## Question

Arsenic in silicon at 800 °C is either an ionized donor (density $C$) or bound in a neutral cluster of two arsenic atoms ($m=2$) and one vacancy (density $C_{\rm cl}$). Vacancies are in equilibrium.

(a) Derive the total arsenic density $C_T$ as a function of $C$.
(b) Solve for $C$ in closed form.
(c) Evaluate $C$ at $C_T=$ 10²⁰ and 10²¹ cm$^{-3}$.
(d) Compare with the law for general $m$.

**Model.** The cluster occupies a five-site cell: a vacant centre with arsenic on two of its four neighbours. All species are dilute and non-interacting, electrons obey Boltzmann statistics, and the cluster has no further internal states. The assumed parameters are:

| Parameter | Assumed value |
|---|---|
| lattice site density $N_s$ | 5 × 10²² cm$^{-3}$ |
| effective conduction-band density $N_c$ | 2 × 10²⁰ cm$^{-3}$ |
| intrinsic density $n_i$ | 2 × 10¹⁸ cm$^{-3}$ |
| net binding energy $B$ | 1.1 eV |

Here $B=2E_D+2E_C-E_{\rm cl}$, where $E_D$, $E_C$ and $E_{\rm cl}$ are the energies of a donor, a band-edge electron and a cluster. The cost of creating the vacancy is included in $E_{\rm cl}$. The numerical results below are therefore those of the model.

## Solution

### (a) Mass action and neutrality

The reaction is

$$V^0 + 2(e^- + \mathrm{As}^+) \rightleftharpoons V\mathrm{As}_2 .$$

For dilute donors and nondegenerate electrons of density $n$,

$$C=N_s e^{(\mu_D-E_D)/k_BT},\qquad n=N_c e^{(\mu_e-E_C)/k_BT}.$$

Two arsenic atoms can be placed on four neighbours in $\binom{4}{2}=6$ ways, so

$$C_{\rm cl}=6N_s e^{(\mu_{\rm cl}-E_{\rm cl})/k_BT}.$$

Equilibrium requires $\mu_{\rm cl}=2\mu_D+2\mu_e+\mu_V$. Equilibrium vacancies have $\mu_V=0$, so they add no factor that depends on doping. Eliminating the chemical potentials gives

$$C_{\rm cl}=K C^2n^2,\qquad K=\frac{6\,e^{B/k_BT}}{N_sN_c^2}.$$

The clusters are neutral, so charge neutrality reads $n=C+n_i^2/n$. For $C\gg n_i$ this becomes $n=C$. Each cluster holds two arsenic atoms, hence

$$\boxed{C_T=C+2KC^4}$$

### (b) Closed form

With $m=2$, define $C_*=(mK)^{-1/3}$, $x=C/C_*$ and $t=C_T/C_*$. Then

$$x^4+x-t=0 .$$

Factor the left side as

$$\left(x^2+ax+\frac{a^2-1/a}{2}\right)\left(x^2-ax+\frac{a^2+1/a}{2}\right),\qquad a>0 .$$

The $x^3$, $x^2$ and $x$ terms agree. The constant term requires $a^4-a^{-2}=-4t$, so $y=a^2$ satisfies $y^3+4ty-1=0$. The left side of this cubic increases with $y$, and its real root is

$$y=4\sqrt{\frac t3}\;\sinh\!\left[\frac13\,\operatorname{arsinh}\left(\frac12\left(\frac{3}{4t}\right)^{3/2}\right)\right].$$

The second quadratic factor has discriminant $-a^2-2/a<0$. The positive root comes from the first factor:

$$\boxed{C=\frac{C_*}{2}\left(\sqrt{\frac{2}{a}-a^2}-a\right),\qquad a=\sqrt y}$$

### (c) Numbers

At $T=$ 1073.15 K, $K=$ 4.40 × 10⁻⁵⁸ cm$^9$ and $C_*=$ 1.04 × 10¹⁹ cm$^{-3}$. The last column is the power law $[C_T/(mK)]^{1/4}$.

| $C_T$ (cm$^{-3}$) | $C$, closed form (cm$^{-3}$) | $C/C_T$ | Power law (cm$^{-3}$) |
|---|---|---|---|
| 10²⁰ | 1.75 × 10¹⁹ | 0.175 | 1.84 × 10¹⁹ |
| 10²¹ | 3.24 × 10¹⁹ | 0.0324 | 3.27 × 10¹⁹ |

Raising $C_T$ by a factor 10 raises $C$ by a factor 1.85.

**Check of $n=C$.** Keeping the holes in the neutrality condition lowers $C$ by 0.61 % at the smaller $C_T$ and by 0.19 % at the larger.

**Check of Boltzmann statistics.** At the larger $C_T$, $n/N_c=$ 0.162. Fermi–Dirac statistics for a parabolic band, with holes omitted, lower $C$ there by 2.7 %.

### (d) Comparison with general $m$

For $m$ donors, $m$ electrons and one equilibrium neutral vacancy, the same steps give $C_{\rm cl}=KC^mn^m$, with $K$ now the constant for that $m$. With $n=C$,

$$C_T=C+mKC^{2m}.$$

Setting $m=2$ reproduces part (a). With $r=mKC^{2m-1}$, differentiation gives the local exponent

$$\frac{d\ln C}{d\ln C_T}=\frac{1+r}{1+2mr}.$$

It tends to 1 for $r\to0$, where the arsenic is active, and to $1/(2m)$ for $r\to\infty$, where clusters hold most of it. In that second limit of the model equation,

$$\boxed{C\simeq\left(\frac{C_T}{mK}\right)^{1/(2m)}}$$

For $m=2$ the limiting exponent is $1/4$. The two densities in part (c) give local exponents 0.288 and 0.256, which approach $1/4$ from above. The active density thus keeps rising with $C_T$, while the active fraction $C/C_T$ falls as $C_T^{-3/4}$ in the clustered limit.

Where does the arsenic pass from full activity to the clustered limit? The closed form for $m=2$ is plotted against $C_T$ with both limiting laws, at 800 °C and $B=$ 1.1 eV, with $N_s$ and $N_c$ as in the table of assumed values. The two laws cross at $C_T=C_*=$ 1.04 × 10¹⁹ cm$^{-3}$, and the closed form stays below both, bending from the first towards the second.

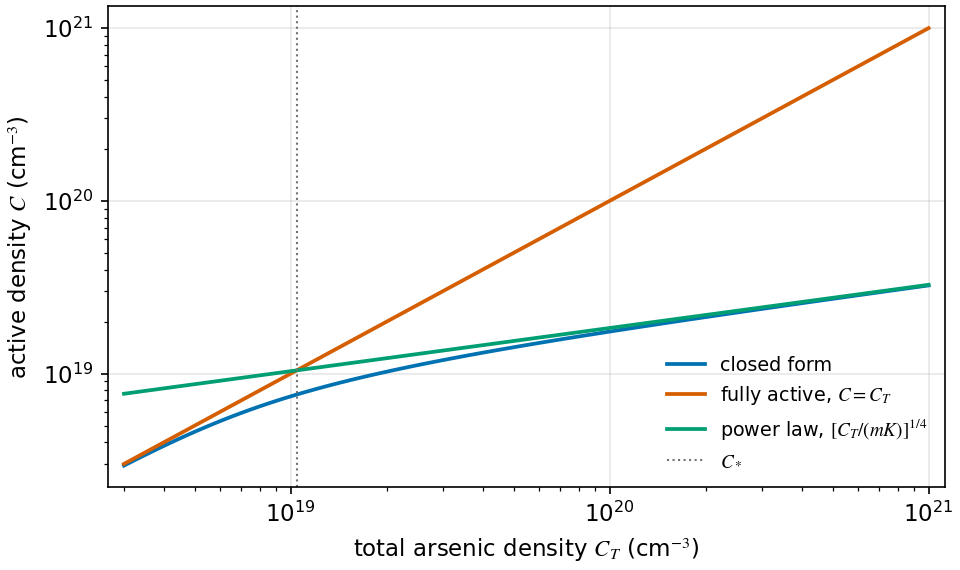

The premises are dilute species, neutral clusters, equilibrium vacancies and $n_i\ll C\ll N_c$.